\section*{Drag-free crossover between diffusion and settling in a reactor gap}

\subsection*{Setting and conventions}

Particles nucleate in the gas between two horizontal plates of a CVD reactor. Settling carries them to the lower plate. Brownian motion carries them to both. The diameter at which the two transports balance follows from the particle weight, the gap height and the temperature.

Conventions:
\begin{itemize}
\item Height $z$ points upward, with the lower plate at $z=0$ and the upper plate at $z=H$.
\item A particle is a uniform solid sphere of diameter $d$, density $\rho_p$ and mass $m=\pi\rho_p d^3/6$.
\item $v_s>0$ is the settling speed, so the mean vertical velocity is $-v_s$.
\item $D$ is the diffusion coefficient along $z$: the variance of the vertical displacement grows as $2Dt$ at long times.
\item The settling time is $t_s=H/v_s$ and the diffusion time is $t_D=H^2/D$.
\end{itemize}

The gap Peclet number is the ratio of these times:
\begin{equation}
\mathrm{Pe}=\frac{t_D}{t_s}=\frac{v_sH}{D}.
\label{eq:def}
\end{equation}
Balance means $t_D=t_s$, that is $\mathrm{Pe}=1$. A different numerical factor in $t_D$ would move the balance point by the cube root of that factor.

Common premises: the gas is at rest and at one temperature $T$. Gravity $g$ is uniform. Particles are uncharged, dilute and of fixed size. Gas buoyancy is left out until the last section.

Result to be derived:
\begin{equation}
\mathrm{Pe}=\frac{mgH}{k_BT},
\qquad
d_*=\left(\frac{6k_BT}{\pi\rho_p gH}\right)^{1/3}.
\label{eq:result}
\end{equation}
Here $d_*$ is the diameter at $\mathrm{Pe}=1$. Neither expression contains the drag coefficient.

\subsection*{First derivation: motion of one particle}

\textbf{Equation of motion.} Let the gas exert a linear drag $-\zeta v$ and a random force $\xi(t)$ of zero mean:
\begin{equation}
m\frac{dv}{dt}=-mg-\zeta v+\xi(t),
\qquad
\langle\xi(t)\xi(t')\rangle=2\Gamma\,\delta(t-t').
\end{equation}
The noise strength $\Gamma$ is still unknown.

\textbf{Settling.} Average the equation. After the initial transient the mean acceleration vanishes, so
\begin{equation}
\langle v\rangle=-\frac{mg}{\zeta},
\qquad
v_s=\frac{mg}{\zeta}.
\label{eq:vs}
\end{equation}

\textbf{Velocity fluctuation.} Put $u=v-\langle v\rangle$ and $\tau=m/\zeta$. Then $du/dt=-u/\tau+\xi/m$, with the stationary solution
\begin{equation}
u(t)=\frac1m\int_0^\infty e^{-s/\tau}\,\xi(t-s)\,ds.
\end{equation}
Square and average. The delta function removes one integral:
\begin{equation}
\langle u^2\rangle=\frac{2\Gamma}{m^2}\int_0^\infty e^{-2s/\tau}\,ds
=\frac{\Gamma\tau}{m^2}=\frac{\Gamma}{m\zeta}.
\end{equation}

\textbf{Noise strength.} Equipartition requires $m\langle u^2\rangle=k_BT$. Hence
\begin{equation}
\Gamma=\zeta k_BT.
\end{equation}
The drag that slows the particle also sets the strength of the random force.

\textbf{Correlation.} For $t>0$ the noise acting after time zero is uncorrelated with $u(0)$. The remaining part of $u(t)$ is $u(0)e^{-t/\tau}$, so
\begin{equation}
\langle u(t)u(0)\rangle=\frac{k_BT}{m}\,e^{-t/\tau}.
\end{equation}

\textbf{Displacement.} Let $\Delta(t)=\int_0^t u(t')\,dt'$. In the double integral for $\langle\Delta^2\rangle$, a time difference $s$ occurs with weight $2(t-s)$:
\begin{align}
\langle\Delta^2\rangle
&=\frac{2k_BT}{m}\int_0^t(t-s)e^{-s/\tau}\,ds \nonumber\\
&=\frac{2k_BT\,\tau}{m}\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\label{eq:msd}
\end{align}
Divide by $2t$ and let $t\to\infty$:
\begin{equation}
D=\frac{k_BT\,\tau}{m}=\frac{k_BT}{\zeta}.
\label{eq:D}
\end{equation}

\textbf{Cancellation.} Insert \eqref{eq:vs} and \eqref{eq:D} in \eqref{eq:def}:
\begin{equation}
\mathrm{Pe}=\frac{mg}{\zeta}\,H\,\frac{\zeta}{k_BT}=\frac{mgH}{k_BT}.
\end{equation}
No formula for $\zeta$ was used. Any dependence of $\zeta$ on pressure, viscosity, diameter or slip cancels.

\textbf{Diameter.} Set $\mathrm{Pe}=1$ and insert the mass of the sphere:
\begin{equation}
\frac{\pi}{6}\rho_p d_*^3\,gH=k_BT
\quad\Longrightarrow\quad
d_*^3=\frac{6k_BT}{\pi\rho_p gH}.
\end{equation}
The cube root is the second part of \eqref{eq:result}.

\subsection*{Second derivation: equilibrium in a closed gap}

This route uses no equation of motion with drag and no random force. It finds the ratio $v_s/D$ from a state in which settling and diffusion cancel.

\textbf{Closed gap.} Let both plates reflect particles, and let the particles reach thermal equilibrium with the gas. The energy of one particle in its vertical motion is $p^2/2m+mgz$. The canonical distribution gives the number density after integration over momentum:
\begin{equation}
n(z)\propto\int_{-\infty}^{\infty}
\exp\!\left[-\frac{p^2/2m+mgz}{k_BT}\right]dp
=\sqrt{2\pi mk_BT}\;e^{-mgz/k_BT}.
\end{equation}
The prefactor does not depend on $z$, so
\begin{equation}
\frac{1}{n}\frac{dn}{dz}=-\frac{mg}{k_BT}.
\label{eq:boltz}
\end{equation}

\textbf{Transport law.} On the scale of the gap, the upward particle flux is the sum of diffusion and drift:
\begin{equation}
J=-D\frac{dn}{dz}-v_sn,
\end{equation}
with constant $D$ and $v_s$. In a steady state without sources, $dJ/dz=0$. Reflecting plates give $J=0$ at $z=0$ and $z=H$. Therefore $J=0$ at every height, and
\begin{equation}
\frac1n\frac{dn}{dz}=-\frac{v_s}{D}.
\label{eq:zeroflux}
\end{equation}

\textbf{Comparison.} Equations \eqref{eq:boltz} and \eqref{eq:zeroflux} describe the same profile. Equate them and multiply by $H$:
\begin{equation}
\frac{v_s}{D}=\frac{mg}{k_BT},
\qquad
\mathrm{Pe}=\frac{v_sH}{D}=\frac{mgH}{k_BT}.
\end{equation}

\textbf{From closed to open gap.} $D$ and $v_s$ are local coefficients of a particle in the gas. Changing the plates from reflecting to absorbing changes the boundary conditions on $n$ and leaves the coefficients as they were. The ratio found in the closed gap therefore holds in a gap whose plates collect particles.

\textbf{Diameter.} In the closed gap,
\begin{equation}
\frac{n(H)}{n(0)}=e^{-\mathrm{Pe}}.
\end{equation}
At balance the density falls by a factor $e$ from the lower to the upper plate. The work of lifting one particle through the gap then equals $k_BT$:
\begin{equation}
mgH=k_BT,\qquad m=\frac{\pi}{6}\rho_pd_*^3,
\qquad
d_*=\left(\frac{6k_BT}{\pi\rho_pgH}\right)^{1/3}.
\end{equation}

\subsection*{What each route assumes}

\textbf{First route.}
\begin{itemize}
\item Drag is linear in the particle velocity, with one constant $\zeta$ throughout the gap.
\item The random force has no memory.
\item The velocity fluctuation obeys equipartition at the gas temperature.
\item The transport times are long compared with $\tau$, so that \eqref{eq:D} describes the displacement.
\end{itemize}
By \eqref{eq:msd}, the relative deficit of $\langle\Delta^2\rangle$ from $2Dt$ is $(\tau/t)(1-e^{-t/\tau})$. At $t=t_D$ it is below $\tau/t_D$. This gives the last premise a number to check.

\textbf{Second route.}
\begin{itemize}
\item The particles in the closed gap reach canonical equilibrium at the gas temperature.
\item The flux is the sum of a diffusion term and a drift term, with constant coefficients.
\item These coefficients do not depend on whether the plates reflect or absorb.
\end{itemize}
The route needs neither a drag law nor the spectrum of the random force. In return it yields the ratio $v_s/D$ and leaves the two coefficients separately undetermined.

\textbf{Shared.} Both routes use one gas temperature, gas at rest, uniform gravity, dilute uncharged particles of fixed size, and no buoyancy. The step from mass to diameter uses a uniform solid sphere.

\subsection*{Model case}

Take nitride spheres as a model of the particles in a titanium nitride reactor. Their density is assumed to be $\rho_p=5000\ \mathrm{kg\,m^{-3}}$. The gap is $H=10$ mm, the temperature $T=850$ K, and $g=9.81\ \mathrm{m\,s^{-2}}$. Equation \eqref{eq:result} gives
\begin{equation}
d_*=35.8\ \mathrm{nm}.
\end{equation}
This is the model's crossover diameter. It scales as $\rho_p^{-1/3}$, so a small relative change $\delta$ in the assumed density changes $d_*$ by $-\delta/3$.

\textbf{Cancellation in numbers.} Write the drag as Stokes drag with a slip factor $C$:
\begin{equation}
\zeta=\frac{3\pi\mu d}{C}.
\end{equation}
Pressure enters $C$ through the mean free path of the gas. Assume a viscosity $\mu=0.00004$ Pa\,s and two slip factors at $d=d_*$, $C=1000$ and $C=10000$. Equations \eqref{eq:vs} and \eqref{eq:D} then give:

\begin{center}
\begin{tabular}{lcc}
Assumed $C$ & $1000$ & $10000$\\
\hline
$v_s$ (mm/s) & $0.0871$ & $0.871$\\
$D$ (mm$^2$/s) & $0.871$ & $8.71$\\
$t_s=H/v_s$ (s) & $115$ & $11.5$\\
$t_D=H^2/D$ (s) & $115$ & $11.5$\\
\end{tabular}
\end{center}

Both coefficients rise in proportion to $C$, and both times fall in proportion to $1/C$. In each column the two times agree. The crossover diameter is free of drag; the time a particle needs to cross the gap is not.

\textbf{Check of the long-time premise.} From \eqref{eq:vs}, $\tau=v_s/g$. At crossover $t_D=H/v_s$. Hence
\begin{equation}
\frac{\tau}{t_D}=\frac{v_s^2}{gH}.
\end{equation}
For the larger slip factor this is $7.7$ parts per million.

\subsection*{What the crossover means at the plates}

At fixed $T$, $H$ and $\rho_p$, the Peclet number follows the particle volume:
\begin{equation}
\mathrm{Pe}=\left(\frac{d}{d_*}\right)^3.
\end{equation}
Now let both plates absorb every particle that touches them. Let $b(s)$ be the probability that a particle starting at $z=sH$ reaches the lower plate first. The backward equation for drift $-v_s$ and diffusion $D$ is
\begin{equation}
D\frac{d^2b}{dz^2}-v_s\frac{db}{dz}=0
\quad\Longrightarrow\quad
b''(s)=\mathrm{Pe}\,b'(s),
\end{equation}
with $b(0)=1$ and $b(1)=0$. Thus $b'(s)\propto e^{\mathrm{Pe}\,s}$, and
\begin{equation}
b(s)=\frac{\int_s^1e^{\mathrm{Pe}\,x}\,dx}{\int_0^1e^{\mathrm{Pe}\,x}\,dx}
=\frac{e^{\mathrm{Pe}}-e^{\mathrm{Pe}\,s}}{e^{\mathrm{Pe}}-1}.
\end{equation}
For a start at mid-gap,
\begin{equation}
b(1/2)=\frac{1}{1+e^{-\mathrm{Pe}/2}}.
\end{equation}
For particles nucleated uniformly over the gap height, the share collected by the lower plate is
\begin{equation}
B=\int_0^1b(s)\,ds=\frac{1}{1-e^{-\mathrm{Pe}}}-\frac{1}{\mathrm{Pe}}.
\end{equation}

\begin{center}
\begin{tabular}{cccc}
$d/d_*$ & $\mathrm{Pe}$ & $b(1/2)$ & $B$\\
\hline
$1/2$ & $1/8$ & $0.516$ & $0.510$\\
$1$ & $1$ & $0.622$ & $0.582$\\
$2$ & $8$ & $0.982$ & $0.875$\\
\end{tabular}
\end{center}

Two limits follow from $B$. For $\mathrm{Pe}\to0$,
\begin{equation}
B\to\frac12+\frac{\mathrm{Pe}}{12},
\end{equation}
so both plates collect nearly equal shares. For $\mathrm{Pe}\to\infty$, the share of the upper plate is $1-B\to1/\mathrm{Pe}$. Since $\mathrm{Pe}$ grows as $d^3$, this share falls as $d^{-3}$. The shares contain no drag coefficient: drag sets when a particle arrives, and $\mathrm{Pe}$ sets how the arrivals divide.

The plot below shows $b(1/2)$ and $B$ against $d/d_*$, with $T$, $H$ and $\rho_p$ held fixed. Both start near 1/2 for small particles and are still well below one at $d=d_*$, so the crossover is a gradual change and not a sharp threshold. Above it, $b(1/2)$ approaches one sooner than $B$, whose remaining distance from one is the share of the upper plate.

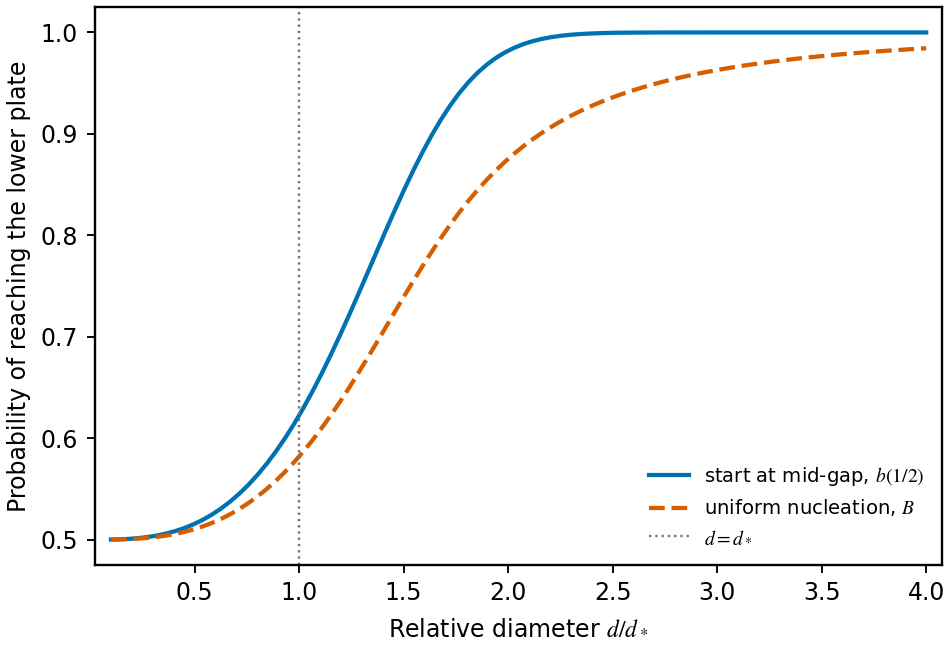

\subsection*{Gas buoyancy restored}

Let the gas have uniform density $\rho_g<\rho_p$. The weight $mg$ is then replaced by the net weight
\begin{equation}
W=mg\left(1-\frac{\rho_g}{\rho_p}\right).
\end{equation}
In the first route $v_s$ becomes $W/\zeta$, while $D=k_BT/\zeta$ stays. In the second route the potential energy becomes $Wz$. Both give $\mathrm{Pe}=WH/(k_BT)$, and the balance diameter becomes
\begin{equation}
d_b=d_*\left(1-\frac{\rho_g}{\rho_p}\right)^{-1/3}.
\end{equation}
Pressure now enters through $\rho_g$. For an ideal gas of molecular mass $m_g$,
\begin{equation}
\rho_g=\frac{p\,m_g}{k_BT}.
\end{equation}
With nitrogen, $m_g=28$ amu, at $p=1000$ Pa and the same temperature, the model diameter rises by $0.26$ parts per million. Under these conditions the buoyancy-free formula \eqref{eq:result} holds to within one part per million of the formula with buoyancy.